# Residual entropy of the triangular Ising antiferromagnet: limits and scales

## 1. Model and dimensionless groups

Classical spins $\sigma_i=\pm1$ occupy the $N$ sites of a periodic triangular lattice of spacing $a$. In zero field, with each nearest-neighbour bond counted once,

$$H=\sum_{\langle ij\rangle}J_{ij}\,\sigma_i\sigma_j .$$

Positive couplings are antiferromagnetic. Bonds along one lattice direction have $J_1=J+\Delta$, the others $J_2=J_3=J$. Take $J>0$ and $|\Delta|<J$ unless stated otherwise. The system is in equilibrium, and $N\to\infty$ is taken before any other limit.

The three energies $J$, $\Delta$, $k_BT$ form two independent ratios, $K$ and $D$. Three abbreviations go with them:

$$K=\frac{J}{k_BT},\qquad D=\frac{\Delta}{k_BT},\qquad y=\frac{4J}{k_BT},\qquad u=e^{-y},\qquad z=e^{-2D}.$$

Write $\phi(K,D)=\lim N^{-1}\ln Z$, with $Z$ the partition function. The entropy and heat capacity per site, in units of $k_B$, are

$$s=\phi-K\,\partial_K\phi-D\,\partial_D\phi,\qquad c=T\,\frac{\partial s}{\partial T}.$$

Dimensional analysis gives three statements.

- At $\Delta=0$, $s$ and $c$ are functions of $K$. Every crossover temperature is a pure number times $J/k_B$.
- At $\Delta=0$ the limit $T\to0$ is the limit $K\to\infty$. The residual entropy $s_0$ is therefore a pure number, independent of $J$.
- The spacing $a$ does not enter $H$. Every length is $a$ times a function of $K$ and $D$.

Sections 2 to 7 treat $\Delta=0$, apart from the general formulas (2) and (3). Section 8 restores $\Delta$.

## 2. Ground states and defects

There are $2N$ triangles, and each bond belongs to two of them. So $H$ is $J/2$ times the sum, over triangles, of $\sigma_1\sigma_2+\sigma_2\sigma_3+\sigma_3\sigma_1$. This expression equals $3$ if the three spins are parallel and $-1$ otherwise. Call a triangle of three parallel spins a *defect*. With $n$ defects per site, the energy per site is

$$E/N=J(-1+2n). \tag{1}$$

**Ground energy.** Take lattice periods divisible by 3 and split the sites into three sublattices, so that each triangle has one site of each. Set the first sublattice up and the second down. No defect occurs, whatever the third does. Hence the ground energy is $-J$ per site, and $s_0\ge\tfrac13\ln2$.

**Defect pairs.** Each bond belongs to one upward and one downward triangle. The bond sum can be taken over either family, so both contain the same number of defects. Defects thus come in pairs of energy $4J$, and $u$ is the Boltzmann weight of a pair.

**Dimers.** In a ground state each triangle has one bond with parallel spins. Draw a dimer across each such bond. The dimers cover every site of the dual honeycomb lattice once, and that lattice has one two-site cell per spin. Conversely, a covering leaves two antiparallel bonds on each triangle. On a simply connected region it therefore fixes the spins consistently, up to a global reversal.

## 3. Free energy and the absence of a transition

The Houtappel–Wannier solution holds for nearest-neighbour couplings in zero field as $N\to\infty$. With $C_k=\cosh(2J_k/k_BT)$ and $S_k=\sinh(2J_k/k_BT)$ it reads

$$\phi=\ln2+\tfrac12\Big\langle\ln\big[C_1C_2C_3-S_1S_2S_3+S_1\cos\theta_1+S_2\cos\theta_2+S_3\cos\theta_3\big]\Big\rangle . \tag{2}$$

Here $\theta_3=\theta_1+\theta_2$, and $\langle\cdots\rangle$ averages $\theta_1$ and $\theta_2$ over a full period. In terms of $u$ and $z$ the square bracket equals $P/(4z\sqrt u)$, and

$$\phi=K+D+\tfrac12\langle\ln P\rangle,\qquad P=|f_z|^2+z^2u^2-2uz\,(z\cos\theta_1+\cos\theta_2+\cos\theta_3), \tag{3}$$

$$f_z=1+e^{i\theta_1}+z\,e^{-i\theta_2}.$$

For $\Delta=0$ put $z=1$ and $f=f_1$. Then

$$P=u(3+u)+(1-u)\,|f|^2,\qquad 0\le|f|\le3 .$$

At any $T>0$ we have $0<u\le1$, so $P\ge u(3+u)>0$ at all angles. The logarithm is then analytic in $K$, uniformly in the angles, and so is its average. **The isotropic antiferromagnet has no transition at $T>0$.** A zero of $P$ appears at $u=0$, at the points $\theta_1=\theta_2=\pm2\pi/3$ where $f$ vanishes.

The sign of $J$ matters in this argument. For $J<0$ we have $u>1$, and $P$ is smallest at $|f|=3$, where it equals $(u-3)^2$. That minimum vanishes at the finite temperature $k_BT=4|J|/\ln3$.

**Reduction to one integral.** Return to $J>0$ and define

$$\mu=\frac{u(3+u)}{1-u},\qquad G(\mu)=\big\langle\ln(\mu+|f|^2)\big\rangle,\qquad \phi=K+\tfrac12\ln(1-u)+\tfrac12G(\mu). \tag{4}$$

Put $\theta_1=2w$ and $b=2\cos w$. Then $|f_z|^2=z^2+b^2+2zb\cos(\theta_2+w)$. For $A\ge|B|$,

$$\frac1{2\pi}\int_0^{2\pi}\ln(A+B\cos\chi)\,d\chi=\ln\frac{A+\sqrt{A^2-B^2}}{2}. \tag{5}$$

This performs the $\theta_2$ average:

$$G(\mu)=\frac2\pi\int_0^{\pi/2}\ln\frac{\mu+1+b^2+Q}{2}\,dw,\qquad Q^2=\big[\mu+(b-1)^2\big]\big[\mu+(b+1)^2\big]. \tag{6}$$

## 4. Defect density at all temperatures

Since $E/N=-J\,\partial_K\phi$, equation (1) gives

$$n=-2\,\frac{d(\phi-K)}{dy},\qquad s=\phi-K+\tfrac12\,y\,n,\qquad c=-\tfrac12\,y^2\,\frac{dn}{dy}. \tag{7}$$

Differentiating (6) with respect to $\mu$ turns the integrand into $1/Q$. The substitution $v=b^2$ gives a complete elliptic integral:

$$G'(\mu)=\frac1\pi\int_0^4\frac{dv}{Q\sqrt{v(4-v)}}=\frac{2\,\mathbf K(m)}{\pi\sqrt{Q_0Q_4}},\qquad m=\frac{16-(Q_4-Q_0)^2}{4Q_0Q_4}.$$

The convention is $\mathbf K(m)=\int_0^{\pi/2}(1-m\sin^2\chi)^{-1/2}d\chi$, and $Q_0$, $Q_4$ are the values of $Q$ at $v=0$ and $v=4$. From the definition of $\mu$,

$$\mu+1=\frac{(1+u)^2}{1-u},\qquad \mu+9=\frac{(3-u)^2}{1-u},\qquad \frac{d\mu}{du}=\frac{(1+u)(3-u)}{(1-u)^2}. \tag{8}$$

Insert $Q_0=\mu+1$ and $Q_4=\sqrt{(\mu+1)(\mu+9)}$, and use (4) and (7):

$$n=\frac{u}{1-u}\left[\frac2\pi\sqrt{\frac{3-u}{1+u}}\;\mathbf K(m)-1\right],\qquad 1-m=\frac{16u}{(1+u)^3(3-u)}. \tag{9}$$

Equations (4), (6), (7) and (9) determine the thermodynamics at every $K$.

## 5. Low temperature

### Defects

As $u\to0$, $1-m\to16u/3$ and $\mathbf K\to\ln(4/\sqrt{1-m})\to\tfrac12\ln(3/u)$. The further terms form a convergent series in $1-m$ with coefficients linear in $\ln(1-m)$, so the expansion may be differentiated term by term. Equation (9) becomes

$$n=\frac{\sqrt3}{\pi}\,(y-y_0)\,e^{-y}+O(y\,e^{-2y}),\qquad y_0=\frac{\pi}{\sqrt3}-\ln3, \tag{10}$$

with $y_0=$ 0.7152. The pair weight $e^{-y}$ is multiplied by a factor linear in $1/T$. The slope of an Arrhenius plot therefore lies below the pair energy:

$$-\frac{d\ln n}{d(1/k_BT)}\simeq4J\left(1-\frac1{y-y_0}\right).$$

### Residual entropy

By (10), $yn\to0$. Equations (4) and (7) then give $s_0=\tfrac12G(0)=\langle\ln|f|\rangle$. At $\mu=0$ we have $Q=|b^2-1|$, so the argument of the logarithm in (6) is $\max(1,b^2)$. The range $b<1$, which is $w>\pi/3$, contributes nothing. The result is Wannier's entropy,

$$\boxed{\,s_0=\frac2\pi\int_0^{\pi/3}\ln(2\cos w)\,dw\,} \tag{11}$$

Numerically $s_0=$ 0.3231. This is a fraction 0.466 of the free-spin entropy $\ln2$, and it exceeds the bound $\tfrac13\ln2=$ 0.231 of Section 2.

Kasteleyn's theorem for the periodic honeycomb lattice with unit dimer weights gives the entropy per cell as the same average $\langle\ln|f|\rangle$. So $s_0$ is also the honeycomb dimer entropy per cell, or $s_0/2$ per honeycomb site.

### Leading corrections

Integrate the first relation in (7) from $y$ to $\infty$, then use the other two. Up to terms of order $e^{-2y}$ times a power of $y$,

$$\phi-K-s_0\simeq\frac{\sqrt3}{2\pi}\,(y+1-y_0)\,e^{-y}, \tag{12}$$

$$s-s_0\simeq\frac{\sqrt3}{2\pi}\,\big[y^2+(1-y_0)(y+1)\big]\,e^{-y}, \tag{13}$$

$$c\simeq\frac{\sqrt3}{2\pi}\,y^2\,(y-1-y_0)\,e^{-y}. \tag{14}$$

The leading law is $c\propto T^{-3}e^{-4J/k_BT}$. Two small parameters are at work. Equation (14) needs $e^{-y}\ll1$. Its leading term alone needs the stronger condition $y\gg1+y_0$, because the relative correction $-(1+y_0)/y$ is linear in $T$.

## 6. High temperature

Write each bond factor as $e^{-K\sigma_i\sigma_j}=\cosh K\,(1-t\,\sigma_i\sigma_j)$ with $t=\tanh K$. The spin sum keeps those sets of bonds that meet every site an even number of times, each with a factor $-t$ per bond. Per site there are three bonds, two triangles and three four-bond rhombi. Hence

$$\phi=\ln2+3\ln\cosh K-2t^3+3t^4+O(t^5)=\ln2+\tfrac32K^2-2K^3+\tfrac{11}{4}K^4+O(K^5).$$

Expanding (2) gives the same coefficients. From (7),

$$n=\tfrac12-\tfrac32K+3K^2+O(K^3),$$

$$s=\ln2-\tfrac32K^2+4K^3+O(K^4),$$

$$c=3K^2-12K^3+33K^4+O(K^5). \tag{15}$$

The limit $n=\tfrac12$ counts two triangles per site, each a defect with probability $\tfrac14$. The $K^2$ term of $\phi$ counts bonds and is even in $J$. The triangles supply the first term that is odd in $J$. For the antiferromagnet it raises the entropy and lowers the heat capacity. In (15) its size relative to the leading term is $y$, so the high-temperature regime is $k_BT\gg4J$.

The two ends of the temperature axis are linked by a sum rule. Since $s$ is smooth at all $T>0$,

$$\int_0^\infty\frac{c}{T}\,dT=\ln2-s_0,$$

which equals 0.3701. An integration of $c/T$ that starts from zero entropy at $T=0$ thus ends below $\ln2$ by $s_0$.

## 7. The length scale and the thermal crossovers

The parameter $\mu$ lifts the zeros of $|f|^2$ in (4), and this sets a length. Define $\xi$ as the exponential decay length of the kernel

$$g(r)=\left\langle\frac{e^{ir\theta_1}}{\mu+|f|^2}\right\rangle=\frac1{2\pi}\int_{-\pi}^{\pi}\frac{e^{ir\theta_1}}{Q}\,d\theta_1 ,$$

where the integer $r$ counts steps along a lattice row. Its value at the origin is $G'(\mu)$, which fixes the energy.

The Fourier coefficients of an analytic periodic function decay at a rate equal to the distance of its nearest singularity from the real axis. Here the singularities are the zeros of $Q$, at $b=\pm1\pm i\sqrt\mu$. For $b=2\cos w$ with complex $w$, the identity $|b+2|+|b-2|=4\cosh(\operatorname{Im}w)$ holds. With (8),

$$4\cosh(\operatorname{Im}w)=\sqrt{\mu+9}+\sqrt{\mu+1}=\frac4{\sqrt{1-u}} .$$

So $\tanh|\operatorname{Im}w|=\sqrt u=e^{-2K}$. Since $\theta_1=2w$,

$$\frac a\xi=2\operatorname{artanh}e^{-2K}=\ln\coth K. \tag{16}$$

The two limits are

$$\frac a\xi=\ln\frac1K+\frac{K^2}3+\dots\quad(K\ll1),\qquad \frac\xi a=\frac{e^{2K}}2\left(1-\frac u3+\dots\right)\quad(K\gg1).$$

The length is finite at every $T>0$ and diverges faster than any power of $1/T$ as $T\to0$. Eliminating $u\simeq a^2/4\xi^2$ from (12) gives

$$\phi-K-s_0\simeq\frac{\sqrt3}{8\pi}\left(\frac a\xi\right)^2\left[2\ln\frac{2\xi}a+1-y_0\right].$$

Counting one free-energy unit $k_BT$ per area $\xi^2$ would give the factor $(a/\xi)^2$. The logarithm is additional to that dimensional estimate. It comes from the divergence of $\mathbf K(m)$ at $m=1$.

By (16), $\xi$ reaches a chosen length $L$ at

$$k_BT_L=\frac{J}{\operatorname{artanh}e^{-a/L}}\simeq\frac{2J}{\ln(2L/a)}\qquad(L\gg a). \tag{17}$$

This crossover moves logarithmically with $L$.

The crossovers between the regimes of Sections 5 and 6 follow from (7), (9), (15) and (16):

| Criterion | $k_BT/J$ |
|---|---|
| first two terms of (15) equal in size | 4 |
| $n=\tfrac14$, half the energy change completed | 3.93 |
| $\xi=a$ | 2.59 |
| maximum of $c$ | 1.23 |

At the maximum $c=$ 0.216. By Section 3 this is a smooth maximum of an analytic function. A fraction 0.365 of the removable entropy $\ln2-s_0$ is still present there.

## 8. Anisotropy

Take $K\to\infty$ at fixed $D$. This is the *dimer limit*: defects are absent, while $\Delta/k_BT$ is arbitrary. A dimer across a bond of direction 1 costs $2\Delta$ more than the others and has relative weight $z$.

Setting $u=0$ in (3) and using (5) gives

$$\psi(z)\equiv\phi-K-D=\langle\ln|f_z|\rangle=\frac2\pi\int_0^{\pi/2}\ln\max(z,\,2\cos w)\,dw .$$

The fraction of dimers that cross direction 1 is $p=z\,\psi'(z)$, and the entropy is $s=\psi-p\ln z$. For $z<2$ the two arguments of the maximum cross at $w_z=\arccos(z/2)$, so

$$p=\frac2\pi\arcsin\frac z2,\qquad s=\frac2\pi\int_0^{w_z}\ln(2\cos w)\,dw. \tag{18}$$

This is Wannier's integral with a movable upper limit. The integrand changes sign at $w=\pi/3$. The entropy is therefore largest at $z=1$, where $p=\tfrac13$ and $s=s_0$.

**Weak anisotropy, $|D|\ll1$.** With $\lambda=\ln z=-2D$, equation (18) gives

$$\frac{ds}{d\lambda}=-\lambda\,\frac{dp}{d\lambda},\qquad \frac{dp}{d\lambda}=\frac{2z}{\pi\sqrt{4-z^2}}=\frac2{\sqrt3\,\pi}\left(1+\frac43\lambda+\dots\right).$$

Integration from $\lambda=0$ yields

$$s=s_0-\frac{4D^2}{\sqrt3\,\pi}\left(1-\frac{16}9D\right)+O(D^4). \tag{19}$$

The expansion parameter is $\Delta/k_BT$, so a small ratio $\Delta/J$ does not keep $s$ near $s_0$ at all temperatures.

**One strong direction, $D\gg1$.** Here $z\to0$ and $p=z/\pi+O(z^3)$. Since $\psi(0)=0$, also $\psi=z/\pi+O(z^3)$, and

$$s\simeq\frac{1+2D}{\pi}\,e^{-2D}.$$

The strong rows become antiferromagnetic chains as $p\to0$. The entropy falls smoothly to zero.

**One weak direction, $\Delta<0$.** Now $z$ grows on cooling. For $z\ge2$, $\psi=\ln z$, $p=1$ and $s=0$: all parallel pairs lie on the weak bonds, and the spins are ordered. The condition $z=2$ defines the Kasteleyn transition,

$$k_BT_K=\frac{2|\Delta|}{\ln2}. \tag{20}$$

Above it put $\tau=T/T_K-1\ll1$. Then $z/2\simeq1-\tau\ln2$ and $w_z\simeq\sqrt{2\tau\ln2}$, so

$$s\simeq\frac{2\ln2}{\pi}\sqrt{2\tau\ln2},\qquad c\simeq\frac{\ln2}{\pi}\sqrt{\frac{2\ln2}{\tau}} .$$

At $z=2$ the zeros of $f_z$ merge at $(\theta_1,\theta_2)=(0,\pi)$. For finite $K$, equation (3) gives $P=(2-z+zu)^2$ at this point, which vanishes when $z(1-u)=2$. To first order in $u$, the temperature of this zero is

$$T\simeq T_K\left(1-\frac{2^{-2J/|\Delta|}}{\ln2}\right).$$

The shift from $T_K$ is exponentially small in $J/|\Delta|$.

**Order of limits.** In the dimer limit, $\Delta\to0$ at fixed $T$ gives $s_0$. For either sign of $\Delta$, $T\to0$ at fixed $\Delta\ne0$ gives zero. The value $s_0$ thus appears as a plateau in the window $|\Delta|\ll k_BT\ll J$.

**Edges of the plateau.** Choose a tolerance $\eta$ and define each edge in its own limit. The upper edge $T_+$ is where the defect term (13), taken at $\Delta=0$, equals $\eta s_0$. The lower edge $T_-$ is where the deficit in (19), taken at $u=0$, equals $\eta s_0$. To leading order as $\eta\to0$,

$$k_BT_+\simeq\frac{4J}{\ln(1/\eta)},\qquad k_BT_-\simeq\frac{2|\Delta|}{\sqrt{\sqrt3\,\pi\,\eta\,s_0}} .$$

Tightening the tolerance lowers the upper edge logarithmically and raises the lower edge as $\eta^{-1/2}$.

For $\eta=$ 0.05 and $\Delta<0$, solving with all the terms shown in (13) and (19) gives $k_BT_+/J=$ 0.598 and $k_BT_-/|\Delta|=$ 7.50. The edges are in the order $T_-<T_+$ if $|\Delta|/J$ is below 0.080.

## 9. Numbers for a model layered magnet above its ordering regime

Consider a model rare-earth magnet made of independent triangular layers of Ising moments, each described by $H$. Assume $J/k_B=$ 3 K and $a=$ 0.35 nm. All results below belong to this model. Molar quantities are per mole of spins: $S_m=N_Ak_Bs$ and $C_m=N_Ak_Bc$.

**Isotropic layers.** The ground energy is −24.9 J/mol, and a defect pair costs 1.03 meV. Of the free-spin entropy of 5.76 J/(mol K), cooling removes 3.08 J/(mol K). The residual entropy is 2.69 J/(mol K).

Equations (4), (6), (7), (9) and (16) give:

| $T$ (K) | $n$ | $S_m$ (J/(mol K)) | $C_m$ (J/(mol K)) | $\xi$ (nm) |
|---|---|---|---|---|
| 30 | 0.375 | 5.666 | 0.172 | 0.152 |
| 6 | 0.135 | 4.611 | 1.42 | 0.453 |
| 3 | 0.0344 | 3.441 | 1.68 | 1.29 |
| 1.5 | 0.00135 | 2.737 | 0.310 | 9.55 |
| 1 | 3.82 × 10⁻⁵ | 2.688 | 0.0209 | 70.6 |

The heat capacity peaks at 3.70 K with $C_m=$ 1.80 J/(mol K). The length $\xi$ equals one lattice spacing at 7.77 K. By (17) it reaches $L=$ 100 nm at 0.945 K.

The limiting forms can be set against the table.

- At 30 K the three terms of (15) give $C_m=$ 0.177 J/(mol K).
- At 1.5 K equation (14) gives $C_m=$ 0.309 J/(mol K).
- At that same temperature the leading $y^3$ term of (14) alone gives 0.394 J/(mol K). The difference is the correction $(1+y_0)/y=$ 0.214.

**Weakly anisotropic layers.** Assume in addition one weak bond direction, $\Delta<0$, with $|\Delta|/k_B=$ 0.03 K. By (20) the model orders at $T_K=$ 0.0866 K.

For $\eta=$ 0.05 the plateau extends from $T_-=$ 0.225 K to $T_+=$ 1.80 K. At the lower edge the parameter set to zero is $u=$ 7.0 × 10⁻²⁴, and the full integral (18) gives $s/s_0=$ 0.947. At the upper edge the parameter set to zero is $|D|=$ 0.017, and the full isotropic solution gives $s/s_0=$ 1.05.

On cooling, the model thus leaves the free-spin regime around $4J/k_B=$ 12 K and loses its defects through the heat-capacity maximum. It stays near Wannier's entropy from $T_+$ to $T_-$, a factor 8.0 in temperature. In the dimer limit it gives up the remaining entropy between $T_-$ and $T_K$.

The plot below shows the entropy per site against temperature, from the isotropic solution with $J/k_B=$ 3 K and from the dimer limit (18) with $\Delta<0$ and $|\Delta|/k_B=$ 0.03 K. Both curves lie close to $s_0$ on the plateau between $T_-=$ 0.225 K and $T_+=$ 1.80 K. Above the plateau the isotropic curve rises towards $\ln2=$ 0.693, and below it the dimer curve falls to zero at $T_K=$ 0.0866 K.

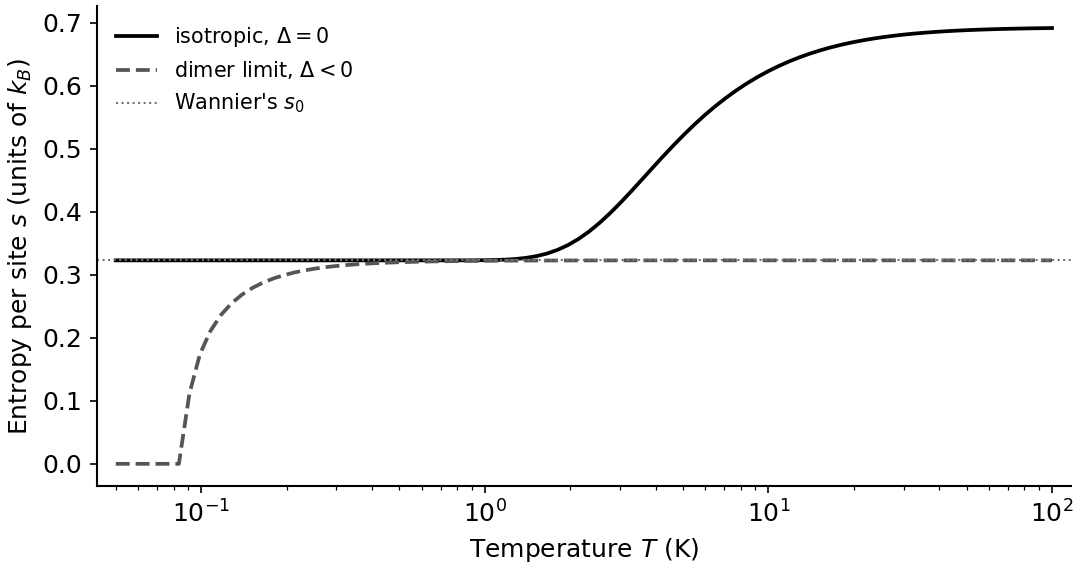

